PINNING VOLTAGE OF A CHANNEL WITH FOUR PINNED WALLS: MARGIN COMMENTS

The result under comment: a depleted n channel of thickness d and width w, enclosed on all four sides by grounded p walls, has

Vpin + Vbi = (q Nd d² / 8ε) · F,
F = 1 − (32/π³) Σ (−1)ᵏ / [n³ cosh(nπw/2d)],   n = 2k + 1,   (1)

with every sum over k running from 0 to infinity. Here q > 0 is the elementary charge, Nd the donor density and ε the permittivity. The channel is long, so the potential depends on x (across the width) and y (across the thickness). The origin lies at the centre of the cross-section.

COMMENTS ON THE STATEMENT

1. At "Vpin + Vbi".
Let V be the reverse voltage of the channel electrons relative to the walls. Neutral n material would then stand at the electrostatic potential U = V + Vbi above the walls, where Vbi is the built-in potential at V = 0. Let φ be the potential of the channel with all its electrons removed. If the peak of φ exceeds U, full depletion contradicts itself: electrons would collect at the peak. If the peak is at most U, full depletion is consistent in the depletion approximation. Vpin is the voltage at the border between the two cases, so Vpin + Vbi equals the peak of φ. It is positive when that peak exceeds Vbi.

2. At "grounded".
The walls are taken as equipotentials that begin at the edge of the n region. With G = q Nd/ε the problem is

∂²φ/∂x² + ∂²φ/∂y² = −G,   φ = 0 at x = ±w/2 and at y = ±d/2.   (2)

Two solutions of (2) would differ by a harmonic function that vanishes on the walls. The maximum principle makes that function zero, so φ is unique. Since (2) is unchanged by x → −x and by y → −y, φ is even in both.

3. At "the peak is at the centre".
Symmetry makes the centre a stationary point; that it is the peak needs an argument. Reflect φ oddly across each wall, again and again. The result is the potential of a bounded checkerboard charge, so its field is continuous, corners included. Now take v = ∂φ/∂y in the upper half, 0 < y < d/2. It is harmonic, because G is constant. It vanishes on y = 0 by symmetry and on the side walls because φ is zero along them. On the top wall v ≤ 0, because φ is positive inside and zero there. The maximum principle gives v < 0 throughout the upper half. The same argument in x gives ∂φ/∂x < 0 for x > 0. The potential therefore falls from the centre in every direction, and

Vpin + Vbi = φ(0,0).   (3)

FIRST DERIVATION: A SLAB MINUS THE EFFECT OF THE SIDE WALLS

4. At "subtract the slab".
Without side walls the potential would be the parabola

P(y) = (G/2)(d²/4 − y²),   P(0) = Gd²/8.

It satisfies P″ = −G and vanishes at y = ±d/2, but it is not zero on the side walls. Write φ = P − h. Then h is harmonic, vanishes at y = ±d/2, and equals P(y) at x = ±w/2. These wall values agree at the corners, since P(±d/2) = 0.

5. At "expand in cosines".
The functions cos(βy) with β = nπ/d and n odd vanish at y = ±d/2 and form a complete orthogonal set for even functions on that interval. Each has squared norm d/2. A harmonic function even in x that carries this factor is cos(βy) cosh(βx). Hence

h(x,y) = Σ Aₖ cos(βy) cosh(βx) / cosh(βw/2),   (4)

where the Aₖ are the cosine coefficients of P:

Aₖ = (2/d) ∫ P(y) cos(βy) dy,   y from −d/2 to d/2.

6. At "one finds the coefficients".
Integrate by parts once. The boundary term vanishes with P, and P′ = −Gy, so

∫ P cos(βy) dy = (G/β) ∫ y sin(βy) dy.

Integrate by parts again. The boundary term vanishes because cos(βd/2) = 0, and sin(βd/2) = (−1)ᵏ, so

∫ y sin(βy) dy = (1/β) ∫ cos(βy) dy = 2(−1)ᵏ/β².

Together,

Aₖ = 4G(−1)ᵏ/(dβ³) = 4Gd²(−1)ᵏ/(π³n³).   (5)

7. At "the series satisfies the boundary conditions".
The coefficients fall as 1/n³, and the ratio cosh(βx)/cosh(βw/2) is at most 1 inside the channel. The series (4) therefore converges uniformly up to the walls. Its limit is continuous, harmonic inside, and equal to P on the side walls. By uniqueness it is the required h.

8. At "set x = y = 0".
Both cos(βy) and cosh(βx) become 1:

φ(0,0) = Gd²/8 − (4Gd²/π³) Σ (−1)ᵏ / [n³ cosh(nπw/2d)].

Taking out Gd²/8 turns 4/π³ into 32/π³. With (3) this is (1).

SECOND DERIVATION: MODES OF THE WHOLE BOX, SUMMED BY RESIDUES

9. At "use the modes of the rectangle".
This route uses neither the parabola nor h. Let α = mπ/w with m = 2j + 1, keep β = nπ/d, and set u = cos(αx) cos(βy). Each u vanishes on all four walls and has squared norm wd/4. Since φ vanishes there too, Green's identity gives

(α² + β²) ∫∫ uφ dx dy = G ∫∫ u dx dy = G · [2(−1)ʲ/α] · [2(−1)ᵏ/β].

No series has been differentiated. Dividing by α² + β² and by the squared norm gives the coefficient of u in φ:

Bⱼₖ = 16G(−1)ʲ⁺ᵏ / [wd αβ(α² + β²)].   (6)

Because α² + β² ≥ 2αβ, the magnitude of Bⱼₖ is at most 8G/(wd α²β²). The double series converges absolutely and may be summed in any order. At the centre every u equals 1, so φ(0,0) is the sum of all Bⱼₖ.

10. At "carry out one of the sums".
Fix β and define

S(β) = Σ (−1)ʲ / [α(α² + β²)],   j from 0 to infinity.

Consider the function of a complex variable

f(z) = 1 / [z(z² + β²) cos(wz/2)].

Its residues are:
– at z = 0: 1/β²;
– at z = iβ and z = −iβ: −1/[2β² cosh(βw/2)] each;
– at z = α and z = −α: −(2/w)(−1)ʲ/[α(α² + β²)] each.

The signs at ±α agree because both 1/z and the slope of the cosine change sign.

11. At "the contour at infinity gives nothing".
Take squares with sides at Re z = ±2πN/w and Im z = ±2πN/w, N a positive integer. On the vertical sides |cos(wz/2)| = cosh(w Im z/2) ≥ 1. On the horizontal sides |cos(wz/2)| ≥ sinh(πN) > 1. So |f| falls as 1/N³ while the perimeter grows as N, and the integral tends to zero. The residues therefore add to zero:

1/β² − 1/[β² cosh(βw/2)] − (4/w) S(β) = 0,

S(β) = (w/4β²) [1 − 1/cosh(βw/2)].   (7)

12. At "the remaining constant is well known".
It follows from (7). Let β → 0. The terms of S are bounded by 1/α³, so the limit may be taken term by term. On the right, 1 − 1/cosh(βw/2) tends to β²w²/8 at leading order. Hence Σ (−1)ʲ/α³ = w³/32, and with α = mπ/w

Σ (−1)ʲ/m³ = π³/32.   (8)

13. At "collect the factors".
Insert (7) in the sum of (6):

φ(0,0) = (16G/wd) Σ [(−1)ᵏ/β] S(β)
= (4G/d) Σ [(−1)ᵏ/β³] [1 − 1/cosh(βw/2)]
= (4Gd²/π³) { π³/32 − Σ (−1)ᵏ / [n³ cosh(nπw/2d)] }.

The last step used β = nπ/d and (8). Taking out Gd²/8 gives (1) again.

COMMENTS ON THE USE OF THE RESULT

14. At "thickness d and width w".
Formula (1) looks lopsided, yet (6) is unchanged when the two directions are exchanged. So (1) also holds with d and w swapped throughout. From the swapped form, F tends to (w/d)² as w/d → 0: the nearer pair of walls sets the peak.

F is plotted against w/d, the only parameter it depends on, together with the value that the nearer pair of walls would give alone: (w/d)² up to w = d and 1 beyond. The full result approaches this value for narrow and for wide channels, and falls furthest below it at the square, where all four walls are equally near.

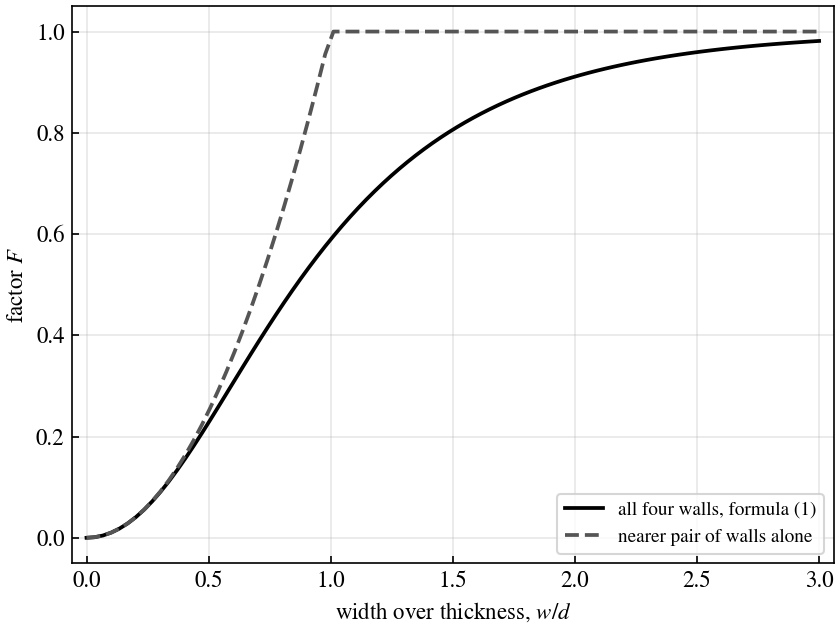

15. At "a square channel".
Take a model storage channel with d = 400 nm and w = 400 nm. Its assumed parameters are Nd = 10¹⁷ cm⁻³, relative permittivity 12 and Vbi = 0.9 V. The slab term q Nd d²/8ε is 3.02 V, and F = 0.5894. Then

Vpin + Vbi = 1.78 V,   Vpin = 0.877 V.

A slab of the same thickness and doping, without side walls, has Vpin = 2.12 V. The side walls lower the pinning voltage by 1.24 V.

16. At "reduced by the factor F".
The factor multiplies Vpin + Vbi, not Vpin. With Vbi held fixed, the ratio of the two pinning voltages is (F U₁ − Vbi)/(U₁ − Vbi), where U₁ is the slab term. For U₁ > Vbi > 0 and F < 1 this ratio is below F. In the model channel it is 0.415. The difference of the two voltages, U₁(1 − F), does not contain Vbi. To bring the square channel back to the slab's pinning voltage at the same Vbi, its donor density must rise by 1/F, to 1.70 × 10¹⁷ cm⁻³.

17. At "why not one half?".
In a square, symmetry splits the curvature at the centre equally: ∂²φ/∂y² = −G/2. A parabola with that curvature all the way to the wall would give F = 1/2. But at the middle of the top wall φ is zero along x, so ∂²φ/∂x² = 0 and ∂²φ/∂y² = −G. The curvature is not uniform. Taylor's formula with remainder along x = 0, using ∂φ/∂y = 0 at the centre and φ = 0 at the wall, gives

φ(0,0) = ∫ (d/2 − y)(−∂²φ/∂y²) dy,   y from 0 to d/2.

The weight d/2 − y integrates to d²/8. Thus F is the weighted mean of −(∂²φ/∂y²)/G along the midline, and for the square this mean is 0.589, above one half.

18. At "keep the first term".
The terms in (1) alternate in sign and shrink, since n³ cosh(nπw/2d) grows with n. The first term alone therefore overestimates 1 − F, by less than the second term. For the square these two terms are 0.4113 and 6.9 × 10⁻⁴. The bound 1 − F < (32/π³)/cosh(πw/2d) also gives a width that suffices to keep the reduction of Vpin + Vbi below a chosen fraction δ:

w = (2d/π) arcosh[32/(π³δ)].

For δ = 1 % and the model thickness this is 1360 nm.

19. At "the wider channel".
At the model's thickness and doping, (1) gives:

w/d = 1:  F = 0.589,  Vpin = 0.877 V
w/d = 2:  F = 0.911,  Vpin = 1.85 V
w/d = 3:  F = 0.981,  Vpin = 2.06 V

WHAT EACH ROUTE ASSUMES

20. Shared premises.
Both routes take a long channel, uniform Nd and ε, complete depletion at the pinning point, and walls that are equipotentials from the edge of the n region onward. Both use (3), which places the peak at the centre.

21. First route.
It needs a slab solution that satisfies the top and bottom conditions, and completeness of the cosines in y. Uniqueness then identifies the series with h. The slab step survives if the doping varies with y alone and is even in y: P is replaced by the solution of P″ = −qNd(y)/ε, and (5) by its cosine coefficients. Side walls at another common potential Vs also fit, with P − Vs in place of P as the wall value of h.

22. Second route.
It needs completeness of the cosines in both directions, and φ = 0 on all four walls, since otherwise Green's identity acquires wall terms. It needs no slab solution. The projection step accepts any bounded charge that is even in x and y, with the integral of u weighted by that charge. The residue step (7) uses the coefficients of a uniform charge.